# Does the diffusion-acceleration bound survive in frequency-resolved silicon?

**Question.** I solve the steady phonon Boltzmann equation by source iteration: freeze the lattice temperature, sweep all directions, update the temperature, repeat. For gray phonons, Fourier analysis gives the error factor $\arctan(x)/x$ with $x=\xi\Lambda$. How does the number of sweeps grow as the Knudsen number falls? Diffusion synthetic acceleration is said to cap the factor at 0.2247. Does that cap hold for silicon with a spectrum of mean free paths?

## Answer

For gray phonons the sweep count grows as $\mathrm{Kn}^{-2}$ when $\mathrm{Kn}\to0$, and the cap holds at every wavenumber. With a spectrum, the accelerated iteration still converges, but the cap is lost. In the silicon model of Problem 5 it becomes 0.476, more than twice the gray value. The five problems below build this up.

**Premises and conventions.** Transport is steady, linearised, isotropic and one-dimensional, in the relaxation-time approximation. Phonon group $j$ has volumetric heat capacity $C_j$, speed $v_j$, relaxation time $\tau_j$ and mean free path $\Lambda_j=v_j\tau_j$. Its directional temperature deviation $\theta_j(x,\mu)$ obeys

$$\mu\Lambda_j\,\partial_x\theta_j+\theta_j=T+Q/G,\qquad G=\sum_j C_j/\tau_j .$$

Here $\mu$ is the direction cosine, $T$ the lattice temperature deviation, and $Q$ a prescribed heating shared among the groups in proportion to $C_j/\tau_j$. A bracket $\langle\cdot\rangle=\tfrac12\int_{-1}^{1}d\mu$ is a directional average. The heat flux is $\sum_jC_jv_j\langle\mu\theta_j\rangle$, and its divergence must equal $Q$. Averaging the transport equation and summing with weights $C_j/\tau_j$ then gives

$$T=\sum_j w_j\langle\theta_j\rangle,\qquad w_j=\frac{C_j/\tau_j}{G}.$$

So energy conservation fixes the weights as $C/\tau$. "Gray" means one group.

---

### Problem 1: the gray error factor

*Find the factor by which one sweep multiplies a temperature error $e^{i\xi x}$ in an infinite gray medium.*

**Solution.** Subtract the iterated equation from the converged one. The heating cancels, and the error $\varepsilon$ of $\theta$ obeys

$$\mu\Lambda\,\partial_x\varepsilon+\varepsilon=e^{i\xi x}.$$

The bounded solution is $\varepsilon=e^{i\xi x}/(1+i\mu x_\xi)$ with $x_\xi=\xi\Lambda$. From here on I write $x$ for $x_\xi$ wherever it is the argument of an error factor. In the directional average the part odd in $\mu$ cancels:

$$f(x)=\int_0^1\frac{d\mu}{1+x^2\mu^2}=\frac{\arctan x}{x}.$$

The same integral gives

$$1-f(x)=\int_0^1\frac{x^2\mu^2}{1+x^2\mu^2}\,d\mu\le\frac{x^2}{3}.$$

The integrand increases with $|x|$, so long waves decay slowest. For $x\to0$ the bound becomes the leading term.

---

### Problem 2: how many sweeps?

*Let $\mathrm{Kn}=\Lambda/L$. Find the slowest factor (a) in a crystal of period $2L$ whose heating and initial guess are odd about $x=0$, and (b) in a slab of thickness $L$ between black walls at prescribed temperatures.*

**Solution.** (a) The error is a sum of $\sin(n\pi x/L)$ with $n\ge1$. Since $f$ is even, each term is multiplied by $f(n\pi\mathrm{Kn})$. The slowest has $n=1$:

$$1-\rho=1-f(\pi\mathrm{Kn})\simeq\frac{(\pi\mathrm{Kn})^2}{3}\qquad(\mathrm{Kn}\to0).$$

(b) The walls emit no error. A slab sweep therefore equals an infinite-medium sweep of the error $e(x)$ set to zero outside the slab, read off inside it. This operator has an even, integrable kernel, so on the slab it is symmetric and compact. Its largest eigenvalue $\lambda$ is the maximum of the Rayleigh quotient. With $\hat e(\xi)=\int_0^L e\,e^{-i\xi x}dx$ and Plancherel's theorem,

$$1-\lambda=\min_e\frac{\int[1-f(\xi\Lambda)]\,|\hat e|^2d\xi}{\int|\hat e|^2d\xi}.$$

*Upper bound.* Insert $e=\sin(\pi x/L)$ and $1-f\le(\xi\Lambda)^2/3$. The mean of $\xi^2$ is $\int e'^2dx/\int e^2dx=\pi^2/L^2$.

*Lower bound.* Cauchy–Schwarz gives $|\hat e|^2\le L\int|e|^2dx$, while $\int|\hat e|^2d\xi=2\pi\int|e|^2dx$. The band $|\xi|<\pi/(2L)$ thus holds at most half of the total. The rest has $1-f$ at least as large as at the band edge.

Together,

$$\tfrac12\left[1-f(\pi\mathrm{Kn}/2)\right]\le1-\lambda\le\frac{(\pi\mathrm{Kn})^2}{3}.$$

For $\mathrm{Kn}\to0$ the left side tends to $(\pi\mathrm{Kn})^2/24$, so $1-\lambda$ is of order $\mathrm{Kn}^2$. Reducing the slowest eigenfunction by a factor $\epsilon$ takes

$$N=\frac{\ln\epsilon}{\ln\lambda}$$

sweeps, which is of order $\mathrm{Kn}^{-2}$. For $\mathrm{Kn}=$ 0.01 and $\epsilon=$ 10⁻⁶, the bounds place $N$ between 4.20 × 10⁴ and 3.36 × 10⁵.

---

### Problem 3: diffusion synthetic acceleration, gray

*After each sweep, add a correction computed from a diffusion equation. Find the new error factor and its maximum.*

**Solution.** Let $T^{k}$ be the temperature before the sweep and $T^{*}$ the one after it. Define $r=T^{*}-T^k$ and the missing correction $D=T-T^{*}$. The missing part $\delta$ of $\theta$ obeys

$$\mu\Lambda\,\partial_x\delta+\delta=D+r,\qquad\langle\delta\rangle=D.$$

Its average is $\Lambda\,\partial_x\langle\mu\delta\rangle=r$. Its average after multiplication by $\mu$ is $\langle\mu\delta\rangle=-\Lambda\,\partial_x\langle\mu^2\delta\rangle$. The diffusion closure replaces $\langle\mu^2\delta\rangle$ by $D/3$, which yields the equation to solve:

$$-\frac{\Lambda^2}{3}D''=r,\qquad T^{k+1}=T^{*}+D.$$

For an error mode $e^{i\xi x}$ in $T^k$, the sweep leaves $f$, so $r=(1-f)e^{i\xi x}$. The diffusion solve gives $D=3(1-f)e^{i\xi x}/x^2$. Subtracting it from the remaining error gives the accelerated factor

$$\omega(x)=f-\frac{3(1-f)}{x^2}=\frac{(3+x^2)\arctan x-3x}{x^3}.$$

For $x\to0$ it behaves as $4x^2/15$: for the long waves that stalled the plain iteration, the factor now tends to zero instead of one. For $x\to\infty$ it vanishes as $\pi/(2x)$.

For the maximum, differentiate:

$$\omega'=\frac{9+x^2}{x^4}\,h,\qquad h=\frac{x(9+7x^2)}{(1+x^2)(9+x^2)}-\arctan x,$$

$$h'=\frac{8x^4(3-x^2)}{(1+x^2)^2(9+x^2)^2}.$$

Starting from $h(0)=0$, $h$ rises until $x=\sqrt3$ and then falls towards $-\pi/2$. It has one positive zero, so $\omega$ has one maximum. It lies at $x=$ 2.53, where

$$\omega_{\max}=\ $$ 0.2247.

Since $\omega$ starts at zero, rises to this maximum and then falls towards zero, it is never negative. The bound holds for every wavenumber, hence for every $\mathrm{Kn}$ in the periodic crystal of Problem 2(a).

---

### Problem 4: many mean free paths

*Repeat Problems 1 and 3 with a spectrum. Does a cap below 1 survive for all spectra?*

**Solution.** Each group obeys Problem 1 with its own $\Lambda_j$, and the temperature update adds the groups with $C/\tau$ weights:

$$\rho(\xi)=\sum_jw_j\frac{\arctan(\xi\Lambda_j)}{\xi\Lambda_j}.$$

With the bulk conductivity $\kappa=\tfrac13\sum_jC_jv_j\Lambda_j$,

$$1-\rho\le q,\qquad q=\frac{\xi^2}{3}\sum_jw_j\Lambda_j^2=\frac{\kappa\xi^2}{G}.$$

For the correction, use $\langle\mu^2\delta_j\rangle\to D/3$ in every group. The energy balance becomes $-\kappa D''=Gr$, and the accelerated factor is

$$\omega=\rho-\frac{1-\rho}{q}.$$

*Convergence.* The factor $\rho$ is an average of $1/(1+\xi^2\Lambda_j^2\mu^2)$ over directions and groups. The function $1/(1+s)$ is convex, and the average of $s=\xi^2\Lambda_j^2\mu^2$ is $q$. Jensen's inequality gives $\rho\ge1/(1+q)$, which is the same as $\omega\ge0$. Because $\rho<1$ for $\xi\ne0$ whenever some $\Lambda_j>0$, also $\omega<\rho$. Hence

$$0\le\omega<\rho<1 .$$

Every such mode decays, and faster than without the correction.

*No common cap.* Take two groups: weight $1-w$ with vanishing mean free path, and weight $w$ with mean free path $\Lambda$. Then $1-\rho=w(1-f)$ and $q=wx^2/3$, with $x=\xi\Lambda$, so

$$\omega=1-w(1-f)-\frac{3(1-f)}{x^2}.$$

Let $w\to0$ first and then $x\to\infty$: $\omega\to1$. The long-path group sets $\kappa$ but carries little of the $C/\tau$ weight. The diffusion solve then overstates the conduction at short wavelengths and corrects too little. The gray cap therefore does not extend to arbitrary spectra, and each spectrum needs its own maximum.

---

### Problem 5: nongray silicon

*Apply this to a silicon model in the periodic crystal of Problem 2(a).*

**Solution.** The model assumes one speed $v$, spectral heat capacity proportional to frequency squared up to a cutoff, and $\tau$ inversely proportional to frequency squared. Let $y$ be frequency over cutoff, $C$ the total heat capacity and $\Lambda_m$ the mean free path at the cutoff. Then

$$\Lambda=\frac{\Lambda_m}{y^2},\qquad w(y)\,dy=5y^4dy,\qquad\kappa=\tfrac13\int_0^13Cy^2\,v\,\frac{\Lambda_m}{y^2}\,dy=Cv\Lambda_m .$$

The compiled conductivity of silicon is $\kappa=$ 130 W/(m K) (Ioffe Institute). With an assumed $C=$ 10⁶ J/(m³ K) and an assumed $v=$ 6000 m/s, $\Lambda_m=$ 21.7 nm.

**The factor.** Put $z=\xi\Lambda_m$, so that $q=5z^2/3$. Integrate by parts, then divide $y^8$ by $y^4+z^2$:

$$\rho=\frac5z\int_0^1y^6\arctan\frac{z}{y^2}\,dy=\frac{5\arctan z}{7z}+\frac{10}{7}\int_0^1\frac{y^8\,dy}{y^4+z^2}$$

$$=\frac27+\frac{5\arctan z}{7z}-\frac{10z^2}{7}+\frac{10}{7}z^{5/2}S,\qquad S=\int_0^{1/\sqrt z}\frac{du}{1+u^4}.$$

As $z\to0$, $S\to\pi/(2\sqrt2)$, and therefore

$$1-\rho\simeq\frac{5z^2}{3}-\frac{5\pi}{7\sqrt2}z^{5/2},\qquad\omega\simeq\frac{3\pi}{7\sqrt2}\sqrt z .$$

The accelerated factor now vanishes as $\sqrt z$, where the gray one vanished quadratically. The low-frequency phonons with long mean free paths cause the change.

**The new cap.** A numerical maximisation of $\omega$ for $z$ from 0.1 to 3 gives

$$\omega_{\max}^{\mathrm{model}}=\ $$ 0.476 at $z=$ 0.619.

Outside that interval $\omega$ is smaller, by two bounds:

- For larger $z$, $\arctan\le\pi/2$ gives $\omega<\rho\le5\pi/(14z)$.
- For smaller $z$, the inequalities $f(z)-1+z^2/3\le z^4/5$ and $S\le\pi/(2\sqrt2)$ give $\omega\le3\pi\sqrt z/(7\sqrt2)+3z^2/35$.

At the respective end of the interval each bound is already below the maximum found.

The silicon model's accelerated factor peaks at 0.476, the gray one at only 0.2247. Both are plotted against wavenumber times mean free path, which is $z=\xi\Lambda_m$ for silicon and $x=\xi\Lambda$ for gray phonons. Towards long waves the silicon curve falls off much more slowly, and it lies above the gray cap over a wide range of $z$.

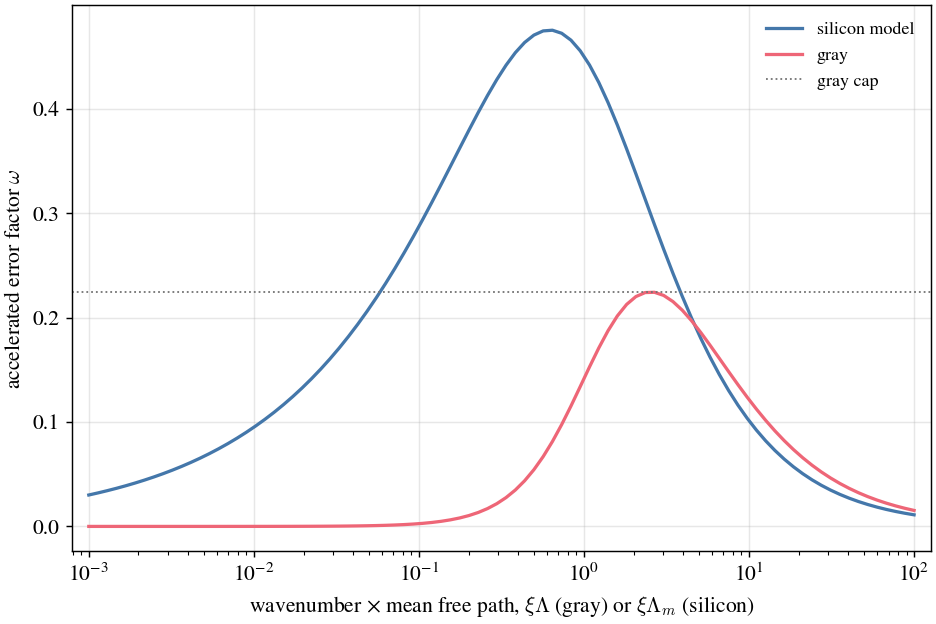

**Sweep counts.** The slowest mode of the plain iteration has $\xi=\pi/L$. The table gives $N=\ln\epsilon/\ln\rho$ for $\epsilon=$ 10⁻⁶, together with the accelerated factor of the same mode.

| $L$ (nm) | $z=\pi\Lambda_m/L$ | $1-\rho$ | plain sweeps $N$ | $\omega$ of this mode |
|---|---|---|---|---|
| 100 | 0.681 | 0.229 | 53.1 | 0.475 |
| 1000 | 0.0681 | 0.00581 | 2370 | 0.242 |
| 10000 | 0.00681 | 7.12 × 10⁻⁵ | 1.94 × 10⁵ | 0.0785 |

With acceleration, every mode at every $L$ shrinks by at least the factor $\omega_{\max}^{\mathrm{model}}$ per iteration. The same reduction then needs at most $\ln\epsilon/\ln\omega_{\max}^{\mathrm{model}}=$ 18.6 iterations, rounded up, each consisting of one sweep and one diffusion solve. The gray cap would give 9.25.

The cap 0.476 depends on the assumed spectral shape but not on $C$, $v$ or $\kappa$, because these enter through $\Lambda_m$ alone and the maximum runs over all $z$. For another spectrum, insert its $C/\tau$ weights into $\rho$ and maximise $\rho-(1-\rho)G/(\kappa\xi^2)$ over $\xi$.